# Dissolution time of gas trapped at the bottom of a blind hole

A liquid that wets a blind hole from its mouth encloses the gas inside. Capillary pressure first compresses this gas and then drives it into solution. For a hole of depth $H$ the time from the end of compression to complete filling is

$$
t_f=\frac{H^2P_0\,(P_0+2P_c)}{2DS\,P_c\,(P_0+P_c)} .
$$

Here $P_0$ is the absolute pressure in the bath at the mouth, $P_c>0$ the capillary pressure, $D$ the diffusion coefficient of the dissolved gas and $S$ its Ostwald solubility. The derivation treats hydrogen in dilute HF inside a silicon pore and ends with a bound on the error of the quasi-steady step.

## Premises and conventions

1. The pore is a straight cylinder of radius $r$, closed at depth $H$. Its walls are rigid, impermeable and inert: no reaction produces or consumes hydrogen.
2. The liquid forms one plug from the mouth to a meniscus at depth $L(t)$. The meniscus is treated as a plane, so the gas column has length $H-L$.
3. The gas is pure hydrogen, ideal, and at the constant temperature $T$ of the liquid. Vapour pressure and hydrostatic pressure are neglected.
4. $P_c$ is constant until the gas column vanishes. Viscous pressure loss in the plug is neglected, and a later section evaluates it.
5. The pore holds gas at $P_0$ when the liquid closes the mouth. No gas dissolves during the compression that follows. Time $t=0$ is the end of compression.
6. The bath is saturated with hydrogen at pressure $P_0$ and holds this concentration at the mouth.
7. The dissolved concentration is uniform over each cross section. The liquid is incompressible, and dissolved gas does not change its volume.

The Ostwald solubility is the dimensionless ratio of amount concentrations at equilibrium,

$$
S=\frac{c_{\text{liquid}}}{c_{\text{gas}}} .
$$

It is taken as independent of pressure, which is Henry's law. With $c_{\text{gas}}=P/(RT)$, a liquid in equilibrium with gas at pressure $P$ contains $c=SP/(RT)$.

## Step 1: capillary pressure

Let $\gamma$ be the surface tension of the liquid and $\theta<\pi/2$ the contact angle, measured through the liquid. When the meniscus advances by $dL$, a wall area $2\pi r\,dL$ changes from dry to wet. By Young's equation the surface energy falls by $2\pi r\gamma\cos\theta\,dL$. This equals the work $P_c\,\pi r^2dL$ of the capillary pressure, so

$$
P_c=\frac{2\gamma\cos\theta}{r}.
$$

The gas lies on the concave side of the meniscus. Its pressure exceeds that of the adjacent liquid by $P_c$. Without viscous loss the liquid is at $P_0$, and therefore

$$
P_g=P_0+P_c .
$$

This pressure does not depend on $L$. During dissolution the gas column shortens at constant pressure.

## Step 2: the state after compression

Before compression the gas has length $H$ and pressure $P_0$. Afterwards it has length $G_0$ and pressure $P_0+P_c$. The amount and the temperature are unchanged, so Boyle's law gives

$$
P_0H=(P_0+P_c)G_0 .
$$

The initial gas and plug lengths are

$$
G_0=\frac{P_0}{P_0+P_c}H,\qquad
L_0=H-G_0=\frac{P_c}{P_0+P_c}H .
$$

Diffusion therefore starts through a plug of finite length $L_0$.

## Step 3: diffusion through the plug

Let $z$ be the distance from the meniscus into the liquid, so that the mouth lies at $z=L(t)$. The cross section is uniform and the liquid incompressible, so the mean velocity of the liquid equals that of the meniscus everywhere in the plug. In the frame of the meniscus the mean flow vanishes. Since the concentration is uniform over the cross section, no net advection remains.

Let $w(z,t)$ be the concentration in excess of the bath value $SP_0/(RT)$. Then

$$
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial z^2},\qquad
w(0,t)=\Delta,\qquad w(L,t)=0 ,
$$

with

$$
\Delta=\frac{S(P_0+P_c)}{RT}-\frac{SP_0}{RT}=\frac{SP_c}{RT}.
$$

The ambient pressure cancels from this difference: capillary pressure alone supplies the driving force in a saturated bath.

The quasi-steady approximation sets $\partial w/\partial t=0$ at each instant. Then $w$ is linear in $z$,

$$
w=\Delta\left(1-\frac zL\right),
$$

and the molar flux from the gas into the liquid is

$$
J=-D\left.\frac{\partial w}{\partial z}\right|_{z=0}=\frac{D\Delta}{L}=\frac{DSP_c}{RT\,L}.
$$

## Step 4: gas balance and filling time

Per unit cross section the gas column contains the amount

$$
n=c_g(H-L),\qquad c_g=\frac{P_0+P_c}{RT}.
$$

Since $c_g$ is constant, the balance $dn/dt=-J$ becomes

$$
c_g\frac{dL}{dt}=\frac{D\Delta}{L}.
$$

The factor $RT$ cancels, and

$$
L\frac{dL}{dt}=\kappa,\qquad \kappa=\frac{DSP_c}{P_0+P_c}.
$$

Integration from $L_0$ at $t=0$ gives

$$
L^2(t)=L_0^2+2\kappa t .
$$

Filling is complete when $L=H$, hence

$$
t_f=\frac{H^2-L_0^2}{2\kappa}
=\frac{(P_0+P_c)H^2}{2DSP_c}\left[1-\frac{P_c^2}{(P_0+P_c)^2}\right].
$$

The numerator of the bracket over the common denominator is

$$
(P_0+P_c)^2-P_c^2=P_0(P_0+2P_c),
$$

which yields

$$
\boxed{t_f=\frac{H^2P_0\,(P_0+2P_c)}{2DS\,P_c\,(P_0+P_c)}}
$$

## Bound on the quasi-steady error

The linear profile ignores the time needed to charge the plug with hydrogen. The full diffusion problem of Step 3 gives a bound on the resulting error. Let the plug initially have the bath concentration, so $w(z,0)=0$ inside it. Define

$$
W(t)=\int_0^L w\,dz,\qquad M(t)=\int_0^L(L-z)\,w\,dz .
$$

Differentiate $M$. The contribution from the moving upper limit vanishes because $L-z=0$ there. The diffusion equation then gives

$$
\frac{dM}{dt}=W\frac{dL}{dt}+D\int_0^L(L-z)\frac{\partial^2w}{\partial z^2}\,dz .
$$

One integration by parts, with $w(0,t)=\Delta$ and $w(L,t)=0$, turns the last term into

$$
-DL\left.\frac{\partial w}{\partial z}\right|_{z=0}-D\Delta
=c_gL\frac{dL}{dt}-D\Delta ,
$$

where the gas balance has replaced the gradient at the meniscus. Integrate over time from $0$ to $t$. Since $M(0)=0$,

$$
D\Delta\,t=\frac{c_g}{2}\left(L^2-L_0^2\right)+\int_{L_0}^{L}W\,dL'-M .
$$

At $L=H$ the first term on the right equals $D\Delta\,t_f$. The other two terms are the correction.

The maximum principle for the diffusion equation gives $0\le w\le\Delta$. The gradient at the meniscus is then never positive, so the meniscus never recedes. It also follows that

$$
0\le\int_{L_0}^{H}W\,dL'\le\frac{\Delta}{2}(H^2-L_0^2),\qquad
0\le M\le\frac{\Delta}{2}H^2 .
$$

The filling time $t_*$ of the full diffusion problem therefore satisfies

$$
|t_*-t_f|\le\frac{H^2}{2D}.
$$

Divided by $t_f$, the bound reads

$$
\frac{|t_*-t_f|}{t_f}\le\varepsilon,\qquad
\varepsilon=\frac{SP_c\,(P_0+P_c)}{P_0\,(P_0+2P_c)}<\frac{SP_c}{P_0}.
$$

The condition $SP_c/P_0\ll1$ thus ensures a small relative error. It gives "sparingly soluble" a precise meaning here: the solubility is compared with $P_0/P_c$, and $S\ll1$ does not by itself make the bound small when $P_c$ is much larger than $P_0$.

## Viscous pressure loss

For a liquid of viscosity $\eta$ in laminar flow, the Hagen–Poiseuille law gives the loss along the plug as

$$
\Delta P=\frac{8\eta L}{r^2}\frac{dL}{dt}.
$$

On the filling law of Step 4 the product $L\,dL/dt$ equals $\kappa$, so the loss is the same at every plug length. Relative to the capillary pressure it is

$$
\frac{\Delta P}{P_c}=\frac{8\eta DS}{r^2(P_0+P_c)}.
$$

Premise 4 is consistent with the solution when this ratio is much smaller than one.

## Consequences

**Depth and capillary pressure.** The result can be written as

$$
t_f=\frac{H^2P_0}{2DSP_c}\left(1+\frac{P_c}{P_0+P_c}\right).
$$

At fixed pressures the time grows as $H^2$. The bracket lies between one and two, so $H^2P_0/(2DSP_c)$ gives the time to within a factor of two.

**Ambient pressure.** The part of $t_f$ that depends on $P_0$ is

$$
\frac{P_0(P_0+2P_c)}{P_0+P_c}=(P_0+P_c)-\frac{P_c^2}{P_0+P_c}.
$$

Its derivative with respect to $P_0$ is $1+P_c^2/(P_0+P_c)^2>0$. With the bath saturated at the prevailing pressure, a lower $P_0$ shortens the filling time.

**Progress of dissolution.** Let $m$ be the fraction of the gas still undissolved. Then $L=H-mG_0$, and the filling law gives

$$
\frac{t}{t_f}=\frac{L^2-L_0^2}{H^2-L_0^2}
=(1-m)\left(1-\frac{mP_0}{P_0+2P_c}\right).
$$

When half of the gas has dissolved, this is less than one half. The second half of the gas takes longer to dissolve than the first, because the plug has become longer.

**Degassed bath.** Let the bath contain no hydrogen while its pressure remains $P_0$. The concentration difference is then $S(P_0+P_c)/(RT)$, and the same quasi-steady steps give $\kappa=DS$. The filling time becomes

$$
t_{\text{deg}}=\frac{H^2-L_0^2}{2DS}=\frac{P_c}{P_0+P_c}\,t_f .
$$

Degassing shortens the filling time by the factor $P_c/(P_0+P_c)$.

## Numerical illustration: hydrogen in dilute HF in a silicon pore

Take a pore of radius 200 nm and depth 5000 nm in silicon. The dilute HF bath is saturated with hydrogen at 100 kPa. The liquid and gas parameters are assumed, so the times below belong to this model system.

| Quantity | Value | Status |
|---|---|---|
| Surface tension $\gamma$ | 0.07 N/m | assumed |
| $\cos\theta$ on the pore wall | 0.35 | assumed |
| Diffusion coefficient $D$ | 5 × 10⁻⁹ m²/s | assumed |
| Ostwald solubility $S$ | 0.02 | assumed |
| Viscosity $\eta$ | 0.001 Pa s | assumed |

1. The capillary pressure is $P_c=2\gamma\cos\theta/r=$ 245 kPa, and the gas pressure is $P_0+P_c=$ 345 kPa.
2. Compression leaves a gas column of $G_0=$ 1450 nm behind a plug of $L_0=$ 3550 nm.
3. The rate constant of the filling law is $\kappa=$ 7.10 × 10⁻¹¹ m²/s.
4. The filling time is $t_f=$ 87.3 ms.
5. Half of the gas has dissolved after 39.9 ms.
6. The relative error bound of the quasi-steady step is $\varepsilon=$ 2.87 percent, or 2.50 ms.
7. The viscous loss is $\Delta P/P_c=$ 5.80 × 10⁻⁵, so premise 4 is consistent with the solution.

In a degassed bath at the same pressure, the quasi-steady filling time of this pore is 62.0 ms.

A bath saturated at the prevailing pressure is compared with a degassed one in the plot of quasi-steady filling time against $P_0$, for the same pore of radius 200 nm and depth 5000 nm and the parameters of the table. The time in the saturated bath keeps rising with pressure, whereas in the degassed bath it levels off below $H^2/(2DS)=$ 125 ms. Degassing therefore saves more time at higher pressure.

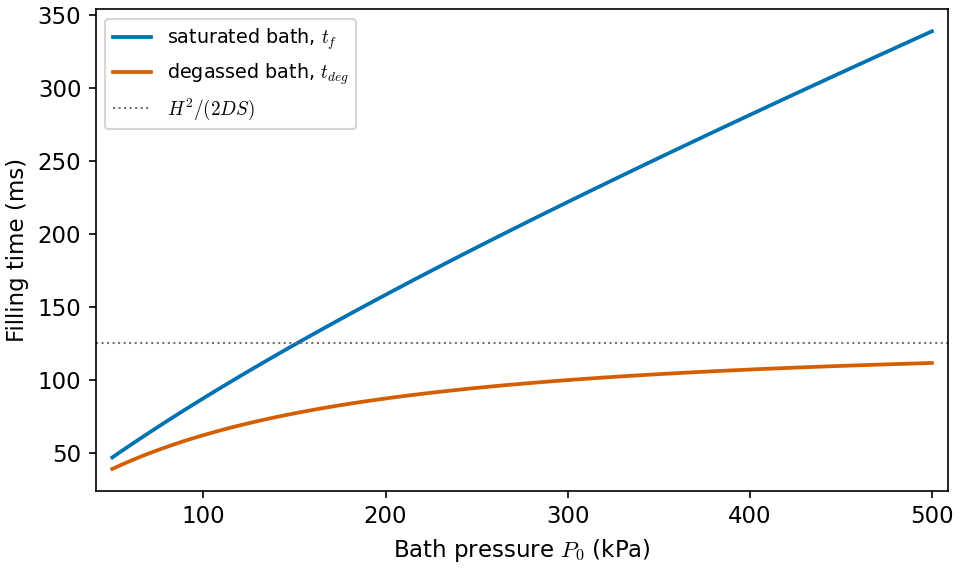

